Dear colleague,

A free positron in your beam is described by a four-component spinor in which one pair of components is smaller than the other by a factor fixed by the kinetic energy and the mass. I derive here the plane-wave spinors, that factor and the probability carried by the smaller pair, and then evaluate them for the positrons you implant in silicon.

\subsection*{Premises and conventions}

I take a particle of spin $1/2$ and mass $m>0$ on which no field acts. Until the numerical part I set $\hbar=c=1$. The metric is $(+,-,-,-)$, repeated vector indices are summed, and energies and momenta refer to your laboratory frame. The wave function obeys the Dirac equation
\begin{equation}\label{eq:dirac}
(i\gamma^\mu\partial_\mu-m)\psi=0 .
\end{equation}
I use the Dirac representation, written in $2\times2$ blocks as
\begin{equation}\label{eq:gamma}
\gamma^0=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad
\gamma^k=\begin{pmatrix}0&\sigma_k\\-\sigma_k&0\end{pmatrix},\qquad k=1,2,3 .
\end{equation}
The Pauli matrices are the standard Hermitian ones, with $\sigma_1$ and $\sigma_3=\mathrm{diag}(1,-1)$ real and $\sigma_2$ imaginary. They satisfy $\sigma_j\sigma_k+\sigma_k\sigma_j=2\delta_{jk}$, so for a real vector $\mathbf p$ of length $p$,
\begin{equation}\label{eq:square}
(\boldsymbol\sigma\cdot\mathbf p)^2
=\tfrac12p_jp_k(\sigma_j\sigma_k+\sigma_k\sigma_j)=p^2 .
\end{equation}

Multiplying Eq.~\eqref{eq:dirac} by $\gamma^0$ gives the Hamiltonian form
\begin{equation}\label{eq:ham}
i\partial_t\psi=(-i\boldsymbol\alpha\cdot\nabla+\beta m)\psi,\qquad
\beta=\gamma^0,\qquad
\alpha_k=\gamma^0\gamma^k=\begin{pmatrix}0&\sigma_k\\\sigma_k&0\end{pmatrix}.
\end{equation}
Since $\alpha_k$ and $\beta$ are Hermitian, this equation and its adjoint combine into $\partial_t(\psi^\dagger\psi)+\nabla\cdot(\psi^\dagger\boldsymbol\alpha\psi)=0$. I take the conserved, non-negative density $\psi^\dagger\psi$ as the probability density, and I write $\bar\psi=\psi^\dagger\gamma^0$.

\subsection*{Plane waves and the mass shell}

For real $\mathbf p$ and $E>0$, try waves of positive and of negative frequency with constant spinors $u$ and $v$:
\begin{equation}\label{eq:waves}
\psi_+=u\,e^{-i(Et-\mathbf p\cdot\mathbf x)},\qquad
\psi_-=v\,e^{+i(Et-\mathbf p\cdot\mathbf x)} .
\end{equation}
With $p^\mu=(E,\mathbf p)$, the operator $i\partial_\mu$ multiplies the first by $p_\mu$ and the second by $-p_\mu$. The Dirac equation therefore becomes
\begin{equation}\label{eq:algebraic}
(\not{p}-m)u=0,\qquad(\not{p}+m)v=0,
\end{equation}
where
\begin{equation}\label{eq:slash}
\not{p}=\gamma^\mu p_\mu=
\begin{pmatrix}E&-\boldsymbol\sigma\cdot\mathbf p\\
\boldsymbol\sigma\cdot\mathbf p&-E\end{pmatrix}.
\end{equation}
By Eq.~\eqref{eq:square}, the square of this matrix is $E^2-p^2$ times the unit matrix. Apply $\not{p}+m$ to the equation for $u$ and $\not{p}-m$ to the equation for $v$. In both cases $E^2-p^2-m^2$ times the spinor vanishes, so a nonzero solution requires
\begin{equation}\label{eq:shell}
E=\sqrt{p^2+m^2},\qquad\text{that is,}\qquad p^2=(E-m)(E+m).
\end{equation}

\subsection*{Solving for the spinors}

Split $u$ into an upper pair $u_A$ and a lower pair $u_B$. The first of Eqs.~\eqref{eq:algebraic} reads
\begin{equation}\label{eq:upair}
(E-m)u_A-\boldsymbol\sigma\cdot\mathbf p\,u_B=0,\qquad
\boldsymbol\sigma\cdot\mathbf p\,u_A-(E+m)u_B=0 .
\end{equation}
Because $E+m\ge2m>0$, the second relation can be solved for $u_B$ at every momentum, including $\mathbf p=0$:
\begin{equation}\label{eq:K}
u_B=Ku_A,\qquad K=\frac{\boldsymbol\sigma\cdot\mathbf p}{E+m}.
\end{equation}
The first relation then becomes $[E-m-p^2/(E+m)]u_A=0$, and the bracket vanishes by Eq.~\eqref{eq:shell}. Thus $u_A$ is arbitrary, and its two dimensions are the two spin states. I write $u_A=N\chi$ with $\chi^\dagger\chi=1$ and $N>0$.

The same splitting of $v$ gives
\begin{equation}\label{eq:vpair}
(E+m)v_A-\boldsymbol\sigma\cdot\mathbf p\,v_B=0,\qquad
\boldsymbol\sigma\cdot\mathbf p\,v_A-(E-m)v_B=0 .
\end{equation}
Now the first relation yields $v_A=Kv_B$, and the second becomes $[p^2/(E+m)-(E-m)]v_B=0$, which again holds on the mass shell. This time the lower pair is arbitrary, and I write $v_B=N\eta$ with $\eta^\dagger\eta=1$.

The matrix $K$ is Hermitian, and Eqs.~\eqref{eq:square} and \eqref{eq:shell} show that its square is a multiple of the unit matrix:
\begin{equation}\label{eq:r}
K^\dagger K=K^2=r^2,\qquad r=\frac{p}{E+m},\qquad r^2=\frac{E-m}{E+m}.
\end{equation}
It follows that
\begin{equation}\label{eq:rsums}
1+r^2=\frac{2E}{E+m},\qquad 1-r^2=\frac{2m}{E+m}.
\end{equation}
As normalisation I choose $u^\dagger u=v^\dagger v=2E$. Both products equal $N^2(1+r^2)$, so $N^2=E+m$, and the spinors are
\begin{equation}\label{eq:spinors}
u=\sqrt{E+m}\begin{pmatrix}\chi\\[4pt]
\dfrac{\boldsymbol\sigma\cdot\mathbf p}{E+m}\,\chi\end{pmatrix},\qquad
v=\sqrt{E+m}\begin{pmatrix}
\dfrac{\boldsymbol\sigma\cdot\mathbf p}{E+m}\,\eta\\[8pt]\eta\end{pmatrix}.
\end{equation}

\subsection*{Orthogonality and completeness}

Choose orthonormal bases $\chi_s$ and $\eta_s$, with $s=1,2$. In a barred product the matrix $\gamma^0$ reverses the sign of the contribution from the lower pair. Equation~\eqref{eq:rsums} then gives
\begin{equation}\label{eq:bar}
\bar u_su_{s'}=(E+m)(1-r^2)\delta_{ss'}=2m\,\delta_{ss'},\qquad
\bar v_sv_{s'}=-2m\,\delta_{ss'} .
\end{equation}
The waves with spatial dependence $e^{i\mathbf p\cdot\mathbf x}$ are built on $u_s(\mathbf p)$ and $v_s(-\mathbf p)$. By Eqs.~\eqref{eq:ham} and \eqref{eq:waves}, these are eigenvectors of $H(\mathbf p)=\boldsymbol\alpha\cdot\mathbf p+\beta m$ with eigenvalues $+E$ and $-E$ respectively. Reversing $\mathbf p$ reverses $K$, so
\begin{equation}\label{eq:orth}
u_s^\dagger(\mathbf p)\,v_{s'}(-\mathbf p)
=(E+m)\left(-\chi_s^\dagger K\eta_{s'}+\chi_s^\dagger K\eta_{s'}\right)=0 .
\end{equation}
Together with $u_s^\dagger u_{s'}=v_s^\dagger v_{s'}=2E\delta_{ss'}$, this exhibits four mutually orthogonal, nonzero vectors in a four-dimensional space. They form a basis at each $\mathbf p$, so no plane-wave solution has been missed.

\subsection*{Which spinor describes your positron}

To identify the sign of the charge, I couple the particle for this one step to a real four-potential $A_\mu$. For charge $q$ the equation is $[\gamma^\mu(i\partial_\mu-qA_\mu)-m]\psi=0$. In Eq.~\eqref{eq:gamma}, the matrix $\gamma^2$ (index two) is imaginary, while the other three are real and anticommute with it. Hence $\gamma^2\gamma^{\mu*}=-\gamma^\mu\gamma^2$ for each $\mu$. Taking the complex conjugate of the coupled equation and multiplying from the left by $i\gamma^2$ gives
\begin{equation}\label{eq:conj}
[\gamma^\mu(i\partial_\mu+qA_\mu)-m]\psi^c=0,\qquad\psi^c=i\gamma^2\psi^* .
\end{equation}
The conjugate wave function thus belongs to the same mass and the opposite charge. With $\psi$ obeying the electron's equation, I take the positron's wave function to be the conjugate of a negative-frequency solution.

Return to $A_\mu=0$. The identity $\sigma_2\sigma_k^*=-\sigma_k\sigma_2$ implies $\sigma_2K^*=-K\sigma_2$, and so
\begin{equation}\label{eq:cv}
i\gamma^2v^*=\sqrt{E+m}\begin{pmatrix}i\sigma_2\eta^*\\-i\sigma_2K^*\eta^*\end{pmatrix}
=\sqrt{E+m}\begin{pmatrix}\chi\\K\chi\end{pmatrix},\qquad\chi=i\sigma_2\eta^* .
\end{equation}
Conjugation also turns the phase of $\psi_-$ into that of $\psi_+$. Your positron, with energy $+E$ and momentum $\mathbf p$, therefore has a wave function of the form $u$. Since $i\sigma_2$ is unitary, conjugation exchanges the upper and lower pairs and preserves their norms. You may read the relative size of the pairs from either $u$ or $v$.

\subsection*{The ratio and the probability}

By Eq.~\eqref{eq:r}, $K$ multiplies the norm of every two-component spinor by $r$, and $r<1$ because $m>0$. The small pair is therefore the lower one in $u$ and the upper one in $v$. Introduce the kinetic energy $T=E-m$, for which $p^2=T(T+2m)$ and $E+m=T+2m$. The small-to-large ratio of norms is
\begin{equation}\label{eq:ratio}
\frac{\|u_B\|}{\|u_A\|}=\frac{\|v_A\|}{\|v_B\|}
=r=\frac{p}{E+m}=\sqrt{\frac{T}{T+2m}} .
\end{equation}
It is independent of the spin state and of the direction of motion.

The density $\psi^\dagger\psi$ is the sum of the squared norms of the two pairs, and for a plane wave each is constant in space and time. Normalised to one particle in a periodic box, the wave has in its small pair the probability
\begin{equation}\label{eq:w}
w=\frac{r^2}{1+r^2}=\frac{E-m}{2E}=\frac{T}{2(T+m)} ,
\end{equation}
and in its large pair the probability $1-w=(E+m)/(2E)$.

You can obtain Eq.~\eqref{eq:w} a second way, without the explicit spinors. The projector on the lower pair is $(1-\beta)/2$. Since $\beta$ anticommutes with each $\alpha_k$ and $\beta^2=1$, we have $H\beta+\beta H=2m$. The expectation value of this identity in a normalised state with $Hu=Eu$ is $2E\langle\beta\rangle=2m$, whence
\begin{equation}\label{eq:beta}
w=\frac{1-\langle\beta\rangle}{2}=\frac12\left(1-\frac mE\right).
\end{equation}
This form survives a unitary change of representation, provided the small part is defined by the projector, which transforms along with the spinor. By Eq.~\eqref{eq:orth}, $u$ has zero overlap with the negative-energy states of the same momentum. Thus $w$ is a weight within a state of purely positive energy, and the probability of finding negative energy in that state is zero.

\subsection*{Dependence on speed and energy}

The current of the wave follows from Eqs.~\eqref{eq:ham} and \eqref{eq:spinors}:
\begin{equation}\label{eq:current}
u^\dagger\alpha_ku=(E+m)\,\chi^\dagger(\sigma_kK+K\sigma_k)\chi=2p_k .
\end{equation}
Dividing by the density $2E$ gives the velocity $\mathbf p/E$. Its magnitude is $V=p/E=2r/(1+r^2)$, so $r/V$ tends to $1/2$ as the particle comes to rest. Both $r$ and $w$ vanish in the rest frame, which shows that they depend on the frame of reference.

The leading terms of Eqs.~\eqref{eq:ratio} and \eqref{eq:w} for $T\ll m$ are $r_0=\sqrt{T/(2m)}$ and $w_0=T/(2m)$. Division by the full expressions gives their errors at any $T>0$:
\begin{equation}\label{eq:errors}
\frac{r_0}{r}=\sqrt{1+\frac{T}{2m}},\qquad\frac{w_0}{w}=1+\frac Tm .
\end{equation}
In the opposite limit, $T/m\to\infty$, we have $r\to1$ and $w\to1/2$. In between, $w$ is increasing and concave, because
\begin{equation}\label{eq:slope}
\frac{dw}{dT}=\frac{m}{2(T+m)^2}>0,\qquad
\frac{d^2w}{dT^2}=-\frac{m}{(T+m)^3}<0 .
\end{equation}

To allow for a spread of momenta in your beam, take the positive-frequency packet
\begin{equation}\label{eq:packet}
\psi=\int\frac{d^3p}{(2\pi)^{3/2}}\sum_sa_s(\mathbf p)\,
\frac{u_s(\mathbf p)}{\sqrt{2E}}\,e^{-i(Et-\mathbf p\cdot\mathbf x)},\qquad
\int d^3p\sum_s|a_s|^2=1 ,
\end{equation}
with finite mean kinetic energy $\langle T\rangle$. By Parseval's theorem, different momenta do not interfere in the integral of the squared lower pair over space. At equal momentum, the lower pairs of $u_s/\sqrt{2E}$ have scalar products $(E+m)r^2\delta_{ss'}/(2E)=w\,\delta_{ss'}$. The total probability in the small pair is consequently independent of time and equals
\begin{equation}\label{eq:bound}
W=\int d^3p\sum_s|a_s(\mathbf p)|^2\,w(T)\le w(\langle T\rangle),
\end{equation}
where the last step is Jensen's inequality for the concave function $w$. These results hold at any kinetic energy under the premises used: a free Dirac particle with $m>0$, a fixed inertial frame and, for the packet, positive frequencies.

\subsection*{Your 10 keV beam on silicon}

Let the positrons reach the wafer through field-free vacuum, moving along $z$ with kinetic energy $T=$ 10 keV. Restoring $c$, the rest energy is $mc^2=$ 511.0 keV, the total energy is $E=$ 521.0 keV, and $pc=\sqrt{T(T+2mc^2)}=$ 101.6 keV. The speed is 0.195 times that of light. Equations~\eqref{eq:ratio} and \eqref{eq:w} give
\begin{equation}\label{eq:numbers}
r=\sqrt{\frac{T}{T+2mc^2}}=0.0984,\qquad
w=\frac{T}{2(T+mc^2)}=0.960\,\% .
\end{equation}
The small pair has about a tenth of the norm of the large pair and carries just under one percent of the probability. By Eq.~\eqref{eq:errors}, the low-energy forms overestimate $r$ by 0.488\,\% and $w$ by 1.96\,\% of their values.

Both $r$ and $w$ follow their low-energy forms until $T$ becomes comparable with $mc^2$, and then level off toward $1$ and $1/2$, while $r_0$ and $w_0$ grow without bound. The figure shows all four against $T$ on logarithmic axes, with the rest energy fixed at 511.0 keV. Your beam, at 10 keV, lies well below the bend, where each full curve nearly coincides with its straight low-energy line.

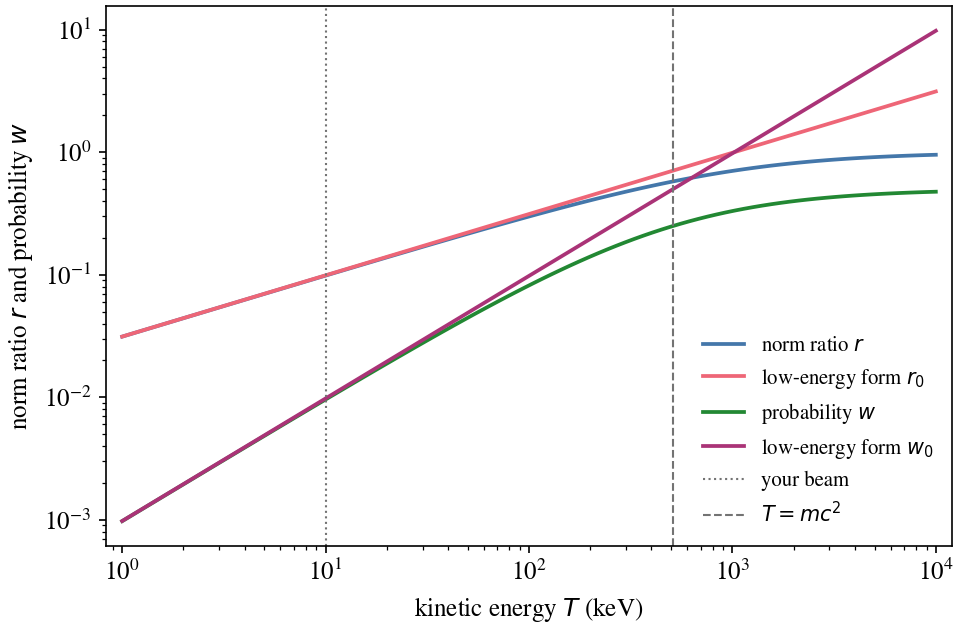

For spin along $+z$, take $\chi=(1,0)^{\mathsf T}$, which corresponds to $\eta=(0,1)^{\mathsf T}$ in Eq.~\eqref{eq:cv}. The nonzero entries of the unit spinors have magnitudes $\sqrt{1-w}$ and $\sqrt w$:
\begin{equation}\label{eq:explicit}
\frac{u}{\sqrt{2E}}=\begin{pmatrix}0.9952\\0\\0.0980\\0\end{pmatrix},\qquad
\frac{v}{\sqrt{2E}}=\begin{pmatrix}0\\-0.0980\\0\\0.9952\end{pmatrix}.
\end{equation}

For the implanted positron I assume a model: between collisions it is a free positive-frequency packet with the vacuum mass, and its mean kinetic energy does not exceed the value at entry. The following bounds belong to that model. Equations~\eqref{eq:slope} and \eqref{eq:bound} limit $W$ to at most 0.960\,\% on every free flight. Once the mean kinetic energy has fallen to the size of the silicon band gap, 1.12 eV (compiled value at room temperature, Wing 2021), the small pair carries at most 1.10 parts per million of the probability.